# The surface-hopping expansion of a multistate wavefunction

## 1. Premises and conventions

I take one nuclear coordinate $x$ with mass $M$ and a finite number $N$ of electronic states. In a fixed orthonormal (diabatic) electronic basis the wavefunction is a column $\Psi(x)$ with $N$ components. At energy $E$ it obeys

$$-\frac{\hbar^2}{2M}\Psi''+V(x)\Psi=E\Psi, \tag{1}$$

where a prime means $d/dx$ and the time factor is $e^{-iEt/\hbar}$. I make three premises.

1. The matrix $V$ is real, symmetric, continuous and piecewise continuously differentiable. It is constant outside a finite interval $[x_L,x_R]$.
2. Its eigenvalues $W_j(x)$, the adiabatic surfaces, are distinct at every $x$.
3. The energy lies above every surface at every $x$. There are then no turning points, and the momenta $p_j=\sqrt{2M(E-W_j)}$ are real and positive.

By premises 1 and 2 I can choose real orthonormal eigenvectors $\phi_j(x)$ that are continuous and piecewise differentiable. They form the columns of an orthogonal matrix $U$. I define the non-adiabatic coupling as

$$\eta_{jk}=\phi_j\cdot\phi_k',\qquad \eta=U^{\mathsf T}U'.$$

Differentiating $U^{\mathsf T}U=1$ shows that $\eta$ is antisymmetric, so its diagonal vanishes. Differentiating $V\phi_k=W_k\phi_k$ and projecting on $\phi_j$ gives

$$\phi_j\cdot V'\phi_k=(W_k-W_j)\,\eta_{jk}+W_j'\,\delta_{jk}. \tag{2}$$

I write $P$ for the diagonal matrix of the $p_j$ and $e_i$ for the $i$th unit column. The symbol $\|\cdot\|$ means the Euclidean norm of a column or the operator norm that it induces.

## 2. The adiabatic equations in first-order form

I resolve both the wavefunction and its derivative in the adiabatic basis:

$$\chi=U^{\mathsf T}\Psi,\qquad \xi=-i\hbar\,U^{\mathsf T}\Psi'.$$

Both columns are continuous, because $U$, $\Psi$ and $\Psi'$ are. To differentiate them I need $(U^{\mathsf T})'=-\eta U^{\mathsf T}$, which follows from $U'=U\eta$, and $U^{\mathsf T}\Psi''=-P^2\chi/\hbar^2$, which is Eq. (1). The result is

$$\chi'=\frac{i}{\hbar}\,\xi-\eta\chi,\qquad \xi'=\frac{i}{\hbar}P^2\chi-\eta\,\xi. \tag{3}$$

Where $\eta$ is differentiable, eliminating $\xi$ gives the adiabatic coupled equations,

$$\chi''+2\eta\chi'+(\eta'+\eta^2)\chi+\frac{P^2}{\hbar^2}\chi=0.$$

The first-order system (3) therefore contains the second-derivative coupling $\eta'+\eta^2$ in full, although $\eta'$ does not appear in it. I work with (3) from here on.

## 3. Right-moving and left-moving amplitudes

On a flat, uncoupled surface a wave $e^{\pm ip_jx/\hbar}$ has $\xi_j=\pm p_j\chi_j$. I use this relation to define a right-moving amplitude $u_j$ and a left-moving amplitude $v_j$ at every point:

$$\chi_j=\frac{u_j+v_j}{\sqrt{p_j}},\qquad \xi_j=\sqrt{p_j}\,(u_j-v_j). \tag{4}$$

By premise 3 this change of variables is invertible:

$$u_j=\frac12\left(\sqrt{p_j}\,\chi_j+\frac{\xi_j}{\sqrt{p_j}}\right),\qquad v_j=\frac12\left(\sqrt{p_j}\,\chi_j-\frac{\xi_j}{\sqrt{p_j}}\right).$$

The derivative of $u_j$ has three parts. The first comes from differentiating the factors $p_j^{\pm1/2}$, which reverses the relative sign of the two terms and gives $(p_j'/2p_j)\,v_j$. The second comes from the terms of (3) that contain $i/\hbar$:

$$\frac{i}{2\hbar}\left(\sqrt{p_j}\,\xi_j+p_j^{3/2}\chi_j\right)=\frac{i}{\hbar}\,p_ju_j.$$

The third comes from the terms that contain $\eta$. After I insert (4) for state $k$, it reads

$$-\frac12\sum_k\eta_{jk}\left[\sqrt{\frac{p_j}{p_k}}\,(u_k+v_k)+\sqrt{\frac{p_k}{p_j}}\,(u_k-v_k)\right].$$

In the bracket, $u_k$ has the coefficient $(p_j+p_k)/\sqrt{p_jp_k}$ and $v_k$ has the coefficient $(p_j-p_k)/\sqrt{p_jp_k}$.

For $v_j$ the first part is $(p_j'/2p_j)\,u_j$ and the second is $-ip_jv_j/\hbar$. In the third, the second term of the bracket changes sign, which exchanges the coefficients of $u_k$ and $v_k$. Collecting the parts, I obtain

$$u'=\left(\frac{i}{\hbar}P+F\right)u+Bv,\qquad v'=\left(-\frac{i}{\hbar}P+F\right)v+Bu, \tag{5}$$

with the real matrices

$$F_{jk}=-\eta_{jk}\frac{p_j+p_k}{2\sqrt{p_jp_k}},\qquad B_{jk}=-\eta_{jk}\frac{p_j-p_k}{2\sqrt{p_jp_k}}+\frac{p_j'}{2p_j}\,\delta_{jk}. \tag{6}$$

I have dropped no term, so (5) is equivalent to (1). The matrix $F$ changes the surface and preserves the direction of motion, and it is antisymmetric. The matrix $B$ reverses the direction, with or without a change of surface. It is symmetric, because $\eta_{jk}$ and $p_j-p_k$ both change sign when $j$ and $k$ are exchanged.

**Flux.** The probability current is

$$J=\frac{\hbar}{M}\,\mathrm{Im}\,\Psi^\dagger\Psi'=\frac1M\,\mathrm{Re}\,\chi^\dagger\xi=\frac{u^\dagger u-v^\dagger v}{M}.$$

The matrices $\pm iP/\hbar+F$ are anti-Hermitian and drop out of the derivatives of $u^\dagger u$ and $v^\dagger v$. Each of these derivatives then equals $u^\dagger Bv+v^\dagger Bu$, so $J$ is constant.

For a wave incident from the left on surface $i$, I impose

$$u(x_L)=e_i,\qquad v(x_R)=0. \tag{7}$$

The probability of transmission on surface $j$ is then $|u_j(x_R)|^2$, and that of reflection on surface $j$ is $|v_j(x_L)|^2$. Because $J$ is constant, these probabilities add up to one.

**Dependence on the gap.** The definition of the momenta gives $p_j-p_k=2M(W_k-W_j)/(p_j+p_k)$ and $p_j'=-MW_j'/p_j$. With Eq. (2), the diagonal and off-diagonal elements of $B$ combine into one formula:

$$B_{jk}=-\frac{M\,\phi_j\cdot V'\phi_k}{(p_j+p_k)\sqrt{p_jp_k}}. \tag{8}$$

This has no energy gap in its denominator, and at fixed $V$ it falls as $1/E$ at high energy. By contrast $|F_{jk}|\ge|\eta_{jk}|$ at every allowed energy, since an arithmetic mean is at least the geometric mean. By (2), $\eta_{jk}$ is inversely proportional to the gap at a given $\phi_j\cdot V'\phi_k$. I shall therefore sum $F$ to all orders and expand in $B$.

## 4. The series of paths

I define the action accumulated on surface $j$ between $y$ and $x>y$ as $S_j(x,y)=\int_y^x p_j\,dy'$, with $y'$ an integration variable. The functions $e^{\pm iS_j/\hbar}$ are integrating factors for (5). I integrate the equation for $u$ from $x_L$ and the equation for $v$ from $x_R$, using (7):

$$u_j(x)=\delta_{ji}\,e^{iS_i(x,x_L)/\hbar}+\int_{x_L}^{x}dy\;e^{iS_j(x,y)/\hbar}\,[Fu+Bv]_j(y),$$

$$v_j(x)=-\int_x^{x_R}dy\;e^{iS_j(y,x)/\hbar}\,[Fv+Bu]_j(y). \tag{9}$$

The minus sign in the second line arises because that integration starts at the right end.

Without the integrals, (9) and (4) give $\chi_i=p_i^{-1/2}e^{iS_i/\hbar}$, the WKB wave on the initial surface. Substituting this into the integrals gives terms with one event at a point $y$. Substituting again gives terms with two events, and so on.

Each term describes a path that starts at $x_L$, moves classically at energy $E$ between events, and ends at $x$. In both lines of (9) the phase increases along the direction of travel. The iteration thus produces the Bremmer-type series

$$\chi_j(x)=\frac{1}{\sqrt{p_j(x)}}\sum_{n=0}^{\infty}\;\sum_{\text{sequences}}\int dy_1\cdots dy_n\;t_1\cdots t_n\;e^{iS/\hbar}. \tag{10}$$

The inner sum runs over all sequences of surfaces and directions that begin on $i$, moving right, and end on $j$, moving either way. Each event point $y_m$ is integrated over the positions that lie ahead of the preceding one in the current direction of travel. The action is $S=\int p\,|dy|$ along the path, where $p$ is the momentum on the occupied surface.

The factors $t_m$ are amplitudes per unit length, which I read off from (6) and (9). Let the event take the path from surface $k$ to surface $j$. Let $\sigma=+1$ if the path leaves the event moving right, and $\sigma=-1$ if it leaves moving left.

| Event | Surface | Direction | Amplitude per unit length |
|---|---|---|---|
| forward hop | changes | kept | $-\sigma\,\eta_{jk}\,\dfrac{p_j+p_k}{2\sqrt{p_jp_k}}$ |
| backward hop | changes | reversed | $-\sigma\,\eta_{jk}\,\dfrac{p_j-p_k}{2\sqrt{p_jp_k}}$ |
| reflection | kept | reversed | $\sigma\,\dfrac{p_j'}{2p_j}$ |

At a hop the magnitude of the momentum changes from $p_k$ to $p_j$. Energy is conserved there because all the momenta were defined at the same $E$.

**The reflection amplitude at a step.** I take a single surface on which the momentum changes from $p_L$ to $p_R$, and I shrink the interval of the change to zero length. The phase terms then drop out of (5). With $\ell=\frac12\ln(p/p_L)$ the equations become $du/d\ell=v$ and $dv/d\ell=u$.

The solution that starts from $u=1$, $v=r$ has $v=\sinh\ell+r\cosh\ell$. Requiring $v=0$ at the right end gives

$$r=-\tanh\left(\tfrac12\ln\frac{p_R}{p_L}\right)=\frac{p_L-p_R}{p_L+p_R}.$$

This is also what continuity of $\Psi$ and $\Psi'$ requires at a step, namely $p_L(1-r)=p_R(1+r)$.

## 5. Convergence and an error bound

**Forward hops.** I first sum the right-moving paths without reversals. Their sum $G(x,y)$ solves

$$\partial_xG=\left(\frac{i}{\hbar}P+F\right)G,\qquad G(y,y)=1,$$

and its expansion is

$$G_{ji}(x,y)=\sum_{n=0}^\infty\;\sum_{j_1,\dots,j_{n-1}}\;\int\limits_{y<y_1<\dots<y_n<x}dy_1\cdots dy_n\;e^{iS/\hbar}\prod_{m=1}^nF_{j_mj_{m-1}}(y_m), \tag{11}$$

with $j_0=i$ and $j_n=j$. The term with $n=0$ is $\delta_{ji}\,e^{iS_i(x,y)/\hbar}$.

As a matrix, the $n$th integrand is a product of $n$ factors $F$ and of diagonal unitary phase matrices. The ordered region is one of $n!$ orderings of the points. The norm of the $n$th term is therefore at most $\Lambda^n/n!$, where $\Lambda=\int_{x_L}^{x_R}\|F\|\,dx$ is finite by the premises. Hence (11) converges absolutely for any strength of the coupling. Its sum is unitary, because the generator is anti-Hermitian.

**Reversals.** The generator for left-moving waves in (5) is the complex conjugate of the one for right-moving waves. By unitarity, propagation leftward from $y$ to $x<y$ is then given by $G(y,x)^{\mathsf T}$. Variation of constants turns (5) and (7) into

$$u(x)=G(x,x_L)\,e_i+\int_{x_L}^xG(x,y)\,B(y)\,v(y)\,dy,$$

$$v(x)=-\int_x^{x_R}G(y,x)^{\mathsf T}B(y)\,u(y)\,dy. \tag{12}$$

Iterating (12) gives the series (10) with its paths grouped by their number of reversals. Even numbers contribute to $u$ and odd numbers to $v$. I define

$$\beta=\int_{x_L}^{x_R}\|B(x)\|\,dx.$$

Since $G$ is unitary, each integral in (12) multiplies the maximum norm of the function it acts on by at most $\beta$. The starting term $u^{(0)}=G(x,x_L)\,e_i$ has norm one, so the group with $m$ reversals has norm at most $\beta^m$.

For $\beta<1$ the iteration is a contraction. By the Banach fixed-point theorem the grouped series converges to the unique solution of (12), and hence to the scattering solution of (1). Summing the bounds for $m=2,4,\dots$ gives

$$\|u-u^{(0)}\|\le\varepsilon,\qquad \varepsilon=\frac{\beta^2}{1-\beta^2}.$$

Let $\mathcal P=|u_j(x_R)|^2$ be the full transmission probability and $\mathcal P_0=|G_{ji}(x_R,x_L)|^2$ its forward-hop value. The two amplitudes differ by at most $\varepsilon$, so

$$|\mathcal P-\mathcal P_0|\le\varepsilon\left(2\sqrt{\mathcal P_0}+\varepsilon\right). \tag{13}$$

## 6. Forward hops in the Herman–Kluk integral

**From energy to time.** The outgoing Green function $\Gamma=(E-H+i0)^{-1}$, with $H$ the Hamiltonian of (1), is the response to a source $\delta(x-x_0)\,\phi_i(x_0)$. At the source $\Psi$ is continuous and $\Psi'$ jumps by $2M\phi_i/\hbar^2$. By (4), $u_i$ then jumps by $-iM/(\hbar\sqrt{p_i})$. For $x>x_0$ the paths without reversals therefore contribute

$$\Gamma^{(0)}_{ji}=-\frac{iM}{\hbar}\,\frac{G_{ji}(x,x_0)}{\sqrt{p_j(x)\,p_i(x_0)}}.$$

For $t>0$ the propagator is $K=(i/2\pi)\int dE\,e^{-iEt/\hbar}\,\Gamma$.

I now fix one sequence of surfaces and its hop points in (11). I write $\mathcal F$ for its product of forward-hop amplitudes, and $p_0$ and $p_t$ for its initial and final momenta. Its contribution to $K$, per unit volume of hop points, is

$$k=\int\frac{dE}{2\pi\hbar}\,\frac{M\mathcal F}{\sqrt{p_0p_t}}\;e^{i(S-Et)/\hbar}.$$

I evaluate the stationary-phase contribution to this integral for $\hbar\to0$, with $V$ and the hop points held fixed. I assume that the stationary energy satisfies premise 3.

The phase is stationary when $t=\partial S/\partial E=\int M\,dy/p$. This selects the classical trajectory that hops at the given points and arrives at $x$ at time $t$. The second derivative, $\partial^2S/\partial E^2=-M^2\int dy/p^3$, is negative, so the stationary point is nondegenerate.

Let $q_0$ and $q_t$ be the initial and final positions of a hopping trajectory. I denote the derivatives of $(q_t,p_t)$ with respect to $(q_0,p_0)$ by $m_{qq}$, $m_{qp}$, $m_{pq}$ and $m_{pp}$. Varying the condition on $t$ at fixed $t$ and $q_0$, with $dE=p_0\,dp_0/M$, gives

$$m_{qp}=\frac{\partial q_t}{\partial p_0}=p_0\,p_t\int\frac{dy}{p^3}.$$

The Gaussian integral over energy then yields the Van Vleck form

$$k\simeq\frac{\mathcal F\,e^{iA/\hbar}}{\sqrt{2\pi i\hbar\,m_{qp}}},\qquad A=S-Et. \tag{14}$$

The terms in $dE$ cancel in the differential of $A$, leaving $dA=p_t\,dq_t-p_0\,dq_0$. Equality of the mixed second derivatives of $A$ gives $m_{qq}m_{pp}-m_{qp}m_{pq}=1$. The hopping trajectories thus preserve phase-space area.

**The phase-space integral.** For a constant $\gamma>0$ I define the Gaussians

$$\langle x|q,p\rangle=\left(\frac{\gamma}{\pi\hbar}\right)^{1/4}\exp\left[-\frac{\gamma(x-q)^2}{2\hbar}+\frac{ip(x-q)}{\hbar}\right].$$

I insert the hopping trajectories and their factor $\mathcal F$ into the Herman–Kluk integral:

$$k_{\rm HK}=\int\frac{dq_0\,dp_0}{2\pi\hbar}\;\mathcal F\,C\,e^{iA/\hbar}\,\langle x|q_t,p_t\rangle\langle q_0,p_0|x_0\rangle, \tag{15}$$

$$C^2=\tfrac12\left(m_{qq}+m_{pp}-i\gamma\,m_{qp}+\frac{i}{\gamma}\,m_{pq}\right).$$

The integral covers a neighbourhood of the trajectory of (14), in which every trajectory passes all the hop points within the time $t$. Its exponent is $i\Theta/\hbar$, with

$$\Theta=A+p_t(x-q_t)-p_0(x_0-q_0)+\frac{i\gamma}{2}\left[(x-q_t)^2+(x_0-q_0)^2\right].$$

Using the differential of $A$, I find

$$d\Theta=(x-q_t)(dp_t-i\gamma\,dq_t)-(x_0-q_0)(dp_0+i\gamma\,dq_0).$$

At $q_0=x_0$, $q_t=x$ the phase is stationary, its imaginary part vanishes, and $\Theta=A$. The second derivatives with respect to $q_0$ and $p_0$ at this point are

$$\Theta_{qq}=i\gamma-m_{qq}(m_{pq}-i\gamma m_{qq}),\qquad \Theta_{pp}=-m_{qp}(m_{pp}-i\gamma m_{qp}),$$

$$\Theta_{qp}=-m_{qp}(m_{pq}-i\gamma m_{qq}).$$

With area preservation their determinant reduces to

$$\Theta_{qq}\Theta_{pp}-\Theta_{qp}^2=-2i\gamma\,m_{qp}\,C^2.$$

It does not vanish, since $m_{qp}>0$ and $4|C|^4=m_{qq}^2+m_{pp}^2+\gamma^2m_{qp}^2+m_{pq}^2/\gamma^2+2$. The two-dimensional Gaussian integral supplies the factor $2\pi\hbar/\sqrt{2i\gamma\,m_{qp}C^2}$. Choosing the sign of $C$ to match the branch of this root, I get

$$k_{\rm HK}\simeq\mathcal F\,C\,e^{iA/\hbar}\,\frac{\sqrt{\gamma/\pi\hbar}}{\sqrt{2i\gamma\,m_{qp}C^2}}=\frac{\mathcal F\,e^{iA/\hbar}}{\sqrt{2\pi i\hbar\,m_{qp}}},$$

which is (14). For each sequence and each fixed set of hop points, the Herman–Kluk integral with forward hops therefore reproduces the corresponding term of the propagator to leading order in $\hbar$, for any $\gamma$.

**Direction of the momentum change.** For several nuclear coordinates $\mathbf r$ with a common mass, I add the premise that $V$ depends on them through the single combination $x=\mathbf n\cdot\mathbf r$, with $\mathbf n$ a fixed unit vector. The coupling vector is then $\phi_j\cdot\nabla\phi_k=\eta_{jk}\,\mathbf n$.

The transverse motion separates as a free wave with conserved momentum $\mathbf p_\perp$. The derivation above applies to the motion along $\mathbf n$, with $E$ replaced by $E-\mathbf p_\perp^2/2M$. A forward hop changes the momentum by $(p_j-p_k)\,\mathbf n$, which lies along the coupling vector and has the size that conserves energy.

## 7. Illustration: two crossings in a model of Li⁺ + H⁻

**The model.** I describe the neutralisation Li⁺ + H⁻ → Li + H by one ionic and one covalent state. Masses of 7 amu and 1 amu give the reduced mass $M$ = 0.875 amu. I confine the relative motion to a straight line at an assumed impact parameter $b$ = 8 Å, so the internuclear distance is $R=\sqrt{x^2+b^2}$. The ionic energy is

$$D(x)=\Delta-\frac{\kappa}{R},\qquad \kappa=\frac{e^2}{4\pi\epsilon_0},$$

with an assumed asymptote $\Delta$ = 1.2 eV. I hold $D$ constant beyond an assumed distance $|x|=L$ = 40 Å. For the adiabatic surfaces I assume

$$W_1=\min(D,-g/2),\qquad W_2=\max(D,g/2),$$

with an assumed smallest gap $g$ = 0.2 eV. All energies are measured from the middle of this gap. The results below belong to this model.

Both surfaces are flat in the two crossing zones, where $|D|<g/2$. These zones occupy $x_{\rm in}<|x|<x_{\rm out}$, with

$$x_{\rm in}=\sqrt{\frac{\kappa^2}{(\Delta+g/2)^2}-b^2},\qquad x_{\rm out}=\sqrt{\frac{\kappa^2}{(\Delta-g/2)^2}-b^2}.$$

The values are $x_{\rm in}$ = 7.66 Å and $x_{\rm out}$ = 10.4 Å, so each zone has the width $w$ = 2.70 Å.

In the basis (ionic, covalent) I take $\phi_1=(-\sin\theta,\cos\theta)$ and $\phi_2=(\cos\theta,\sin\theta)$, which gives $\eta_{12}=\theta'$. I assume that $\theta$ is zero for $|x|>x_{\rm out}$, equals $\pi/2$ for $|x|<x_{\rm in}$, and varies linearly across each zone. Then $\eta_{12}=+\pi/2w$ in the first zone and $-\pi/2w$ in the second.

The three premises hold for $E>D(L)$ = 0.847 eV. The ion pair enters on surface 2, and neutralisation means leaving on surface 1.

**One crossing.** Within a zone the momenta $p_1$ and $p_2$ are constant. I define

$$\delta=\frac{p_1-p_2}{2\hbar},\qquad \tau=\frac{\pi}{2w}\,\frac{p_1+p_2}{2\sqrt{p_1p_2}},\qquad \Omega=\sqrt{\delta^2+\tau^2}.$$

Apart from a multiple of the unit matrix, which contributes a common phase, the generator of $G$ is

$$X_\pm=\begin{pmatrix}i\delta&\mp\tau\\ \pm\tau&-i\delta\end{pmatrix},$$

with the upper signs in the first zone. Since $X_\pm^2=-\Omega^2$, the forward-hop series across a zone sums to

$$Z_\pm=e^{wX_\pm}=\begin{pmatrix}\alpha&\mp s\\ \pm s&\alpha^*\end{pmatrix},\qquad \alpha=\cos\Omega w+\frac{i\delta}{\Omega}\sin\Omega w,\qquad s=\frac{\tau}{\Omega}\sin\Omega w.$$

The forward-hop probability of changing surface in one zone is $Q=s^2$, and $|\alpha|^2=1-Q$. Expanding $s$ in powers of $\tau$ recovers the terms of (11) with one hop, three hops and so on. With $z=\delta w$,

$$s=\tau w\,\frac{\sin z}{z}-(\tau w)^3\,\frac{\sin z-z\cos z}{2z^3}+\dots$$

At $E$ = 10 eV the one-hop term is 1.38 and the three-hop term is −0.598, while the whole series sums to 0.852. The one-hop term exceeds the unitarity limit $|s|\le1$, so I keep the whole sum.

**Two crossings.** Between the zones $F$ vanishes. Up to a common phase, propagation there is the diagonal matrix with entries $e^{i\Phi/2}$ and $e^{-i\Phi/2}$, where

$$\Phi=\frac1\hbar\int_{-x_{\rm in}}^{x_{\rm in}}\left[p_1(x)-p_2(x)\right]dx.$$

The first zone turns the incoming column $(0,1)$ into $(-s,\alpha^*)$. The middle region turns that into $(-s\,e^{i\Phi/2},\alpha^*e^{-i\Phi/2})$. After the second zone the amplitude on surface 1 is

$$-s\,\alpha\,e^{i\Phi/2}+s\,\alpha^*e^{-i\Phi/2}=-2is\,|\alpha|\sin\left(\frac\Phi2+\arg\alpha\right).$$

The two terms on the left collect the paths that cross the middle region on the lower and on the upper surface. Their interference gives the Stueckelberg form of the neutralisation probability:

$$\mathcal P_0=4Q(1-Q)\sin^2\left(\frac\Phi2+\arg\alpha\right). \tag{16}$$

**The bound on reversals.** In the outer regions $B$ has the single nonzero element $p_2'/2p_2$, and in the middle region it has the single nonzero element $p_1'/2p_1$. Each momentum is monotonic on either side of $x=0$, so these parts integrate to logarithms. In the zones $B$ consists of the constant backward-hop amplitude. Adding the parts gives

$$\beta=\ln\frac{p_2}{p_2(L)}+\ln\frac{p_1(0)}{p_1}+\frac{\pi\,(p_1-p_2)}{2\sqrt{p_1p_2}},$$

where momenta without an argument are the zone values. I evaluate $\Phi$ by quadrature, $\mathcal P_0$ from (16) and the bound from (13).

| $E$ (eV) | $Q$ | $\Phi$ (rad) | $\mathcal P_0$ | $\beta$ | Bound on the error of $\mathcal P_0$ |
|---|---|---|---|---|---|
| 10 | 0.725 | 24.56 | 0.778 | 0.079 | 0.011 |
| 12 | 0.766 | 22.45 | 0.251 | 0.066 | 0.0044 |
| 14 | 0.797 | 20.81 | 0.031 | 0.056 | 0.0011 |
| 18 | 0.839 | 18.37 | 0.536 | 0.044 | 0.0028 |
| 24 | 0.877 | 15.93 | 0.064 | 0.033 | 5.4 × 10⁻⁴ |

At each of these energies $\beta<1$, so the grouped path series converges. The probability falls from 0.778 at 10 eV to 0.031 at 14 eV, rises to 0.536 at 18 eV, and falls to 0.064 at 24 eV. Each of these changes exceeds the sum of the error bounds at its two ends. The Stueckelberg oscillation found from the forward hops is therefore present in the full solution of Eq. (1) for this model, with all backward hops and reflections included.

The probability $\mathcal P_0$ swings between zero and the envelope $4Q(1-Q)$, more slowly as the energy rises, while the bound (13) on the effect of reversals stays far below the height of the peaks. The curves are drawn against $E$ for $b$ = 8 Å and $g$ = 0.2 eV, and the points mark the values in the table. The envelope falls because $Q$ grows towards one, so that a path which hops in the first zone is increasingly likely to hop back in the second.

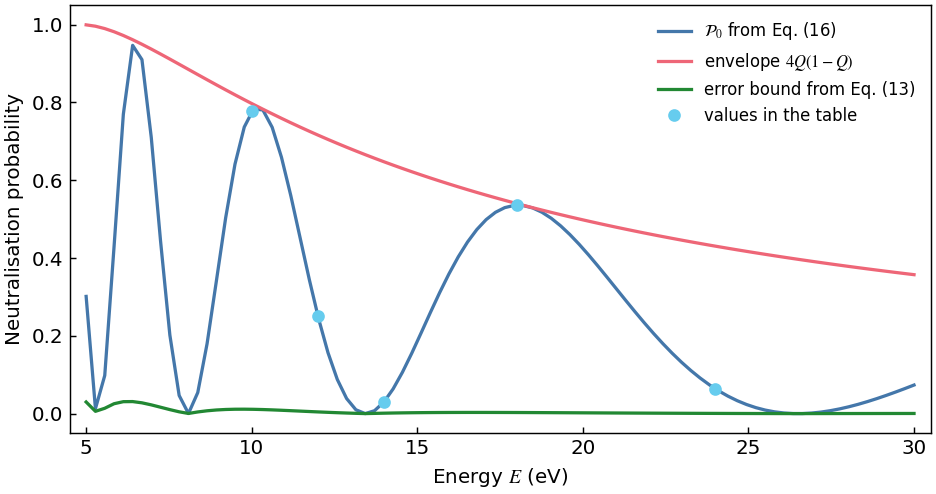

